The window

Let G be a standard normal global variable, positive for fast, leaky dies, with density φ, distribution Φ and tail Q = 1 − Φ. Each die holds one SRAM macro with delay D = D₀(1 − aG). Its N cells each leak I₀ exp(bG + sZᵢ), where a, b > 0 and the Zᵢ are standard normal, independent of each other and of G. A die passes if D ≤ Dmax and total leakage is at most Imax. Dies with G ≥ 1/a count as fast enough.

Completing the square gives E[exp(sZᵢ)] = exp(s²/2). Total leakage is therefore N I₀ exp(s²/2) exp(bG) S, where S has mean 1 and variance v = (exp(s²) − 1)/N. For large N, set S = 1. Time and current units cancel in the margins

m = Dmax/D₀ − 1, L = ln[Imax/(N I₀)] − s²/2.

Speed requires G ≥ g₁ = −m/a and leakage requires G ≤ g₂ = L/b, so the yield is

Y = max(0, Φ(g₂) − Φ(g₁)).

Eight parameters act through two numbers.

Small and large a and b

For positive margins, 1 − Y = Q(m/a) + Q(L/b). Let x denote either argument. Small a or b, or a generous limit, makes x large. Integrating by parts twice gives

Q(x) = [φ(x)/x][1 − 1/x² + O(1/x⁴)].

The remainders alternate in sign, so the one-term and two-term forms bracket the loss.

Large a or b, or a thin margin, makes x small. Integrating the series of φ gives

Q(x) = 1/2 − φ(0)(x − x³/6 + …),

so that limit rejects nearly half the dies. The expansion parameters x² and 1/x² cross at x = 1.

Macro size and local spread

Each doubling of N lowers g₂ by (ln 2)/b. For m > 0, leakage loss overtakes speed loss at g₂ = −g₁, and the window closes at g₂ = g₁. The respective sizes are

Nx = (Imax/I₀) exp(−s²/2 − bm/a),
Nc = (Imax/I₀) exp(−s²/2 + bm/a).

Near closure, expand φ about the centre c = (g₁ + g₂)/2 of the window, whose width is w = ln(Nc/N)/b. Since φ″(c) = (c² − 1)φ(c),

Y = wφ(c)[1 + (c² − 1)w²/24 + O(w⁴)].

Write g₂ = g₀ − s²/(2b), with g₀ = ln[Imax/(N I₀)]/b > g₁. Small s lowers Y by φ(g₀)s²/(2b) to leading order. Large s closes the window at sc = √[2b(g₀ − g₁)].

Finite N

Restoring S moves the upper edge to g₂ − (ln S)/b. For an open window, expand Φ of this edge about S = 1. The linear term averages to zero, and the quadratic term gives, to first order in v,

ΔY = vφ(g₂)(b − g₂)/(2b²).

The linearised edge has variance v/b², which equals that of G at N* = (exp(s²) − 1)/b². Global variation dominates for N ≫ N*.

A high-threshold macro

Assume a model macro with I₀ = 10 pA, D₀ = 1 ns, a = 0.05, b = 0.5 and s = 0.8. Take N = 1048576, Dmax = 1.12 ns and Imax = 60 µA.

Then g₁ = −2.40, g₂ = 2.85 and Y = 98.96%. Speed loses 0.820% and leakage 0.220%. The tail expansions bracket their sum between 0.983% and 1.18%. With N* = 3.6, the finite-N correction is ΔY = −2.8 × 10⁻⁸.

This macro is speed-limited, but leakage takes over at 1.25 times its size. The window closes at 13.8 times its size, or at sc = 2.43 with N unchanged. At 12 times the size, w = 0.279 and the narrow-window formula gives Y = 0.876%.

Speed loss and leakage loss are compared in the figure, together with the total 1 − Y, as N varies with Dmax = 1.12 ns, Imax = 60 µA and the model parameters held fixed. Speed loss stays at 0.820% for every size, while leakage loss climbs steeply and overtakes it at Nx = 1.31 × 10⁶. The total then follows the leakage curve until every die is lost at Nc = 1.45 × 10⁷.

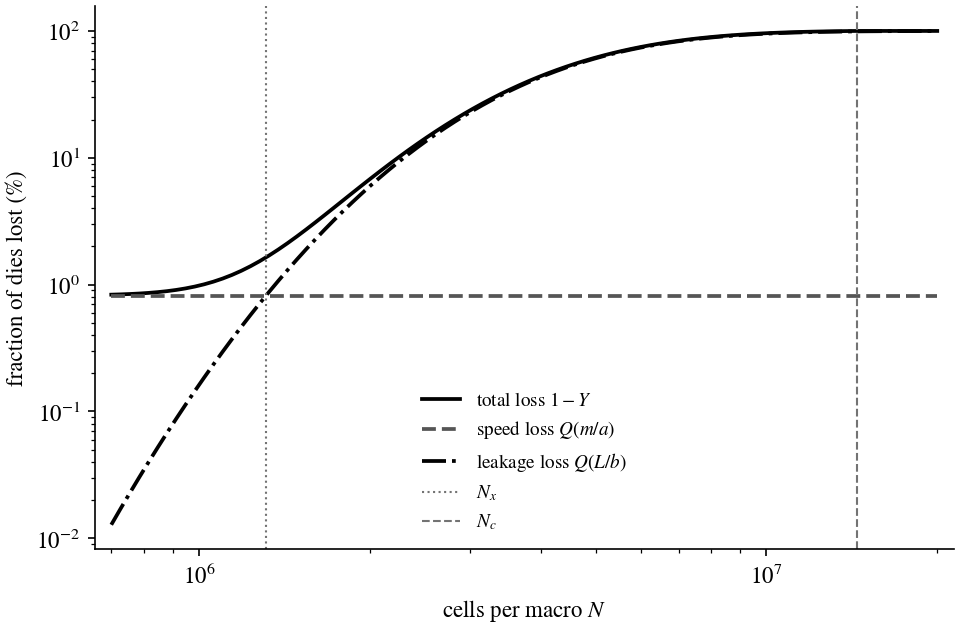

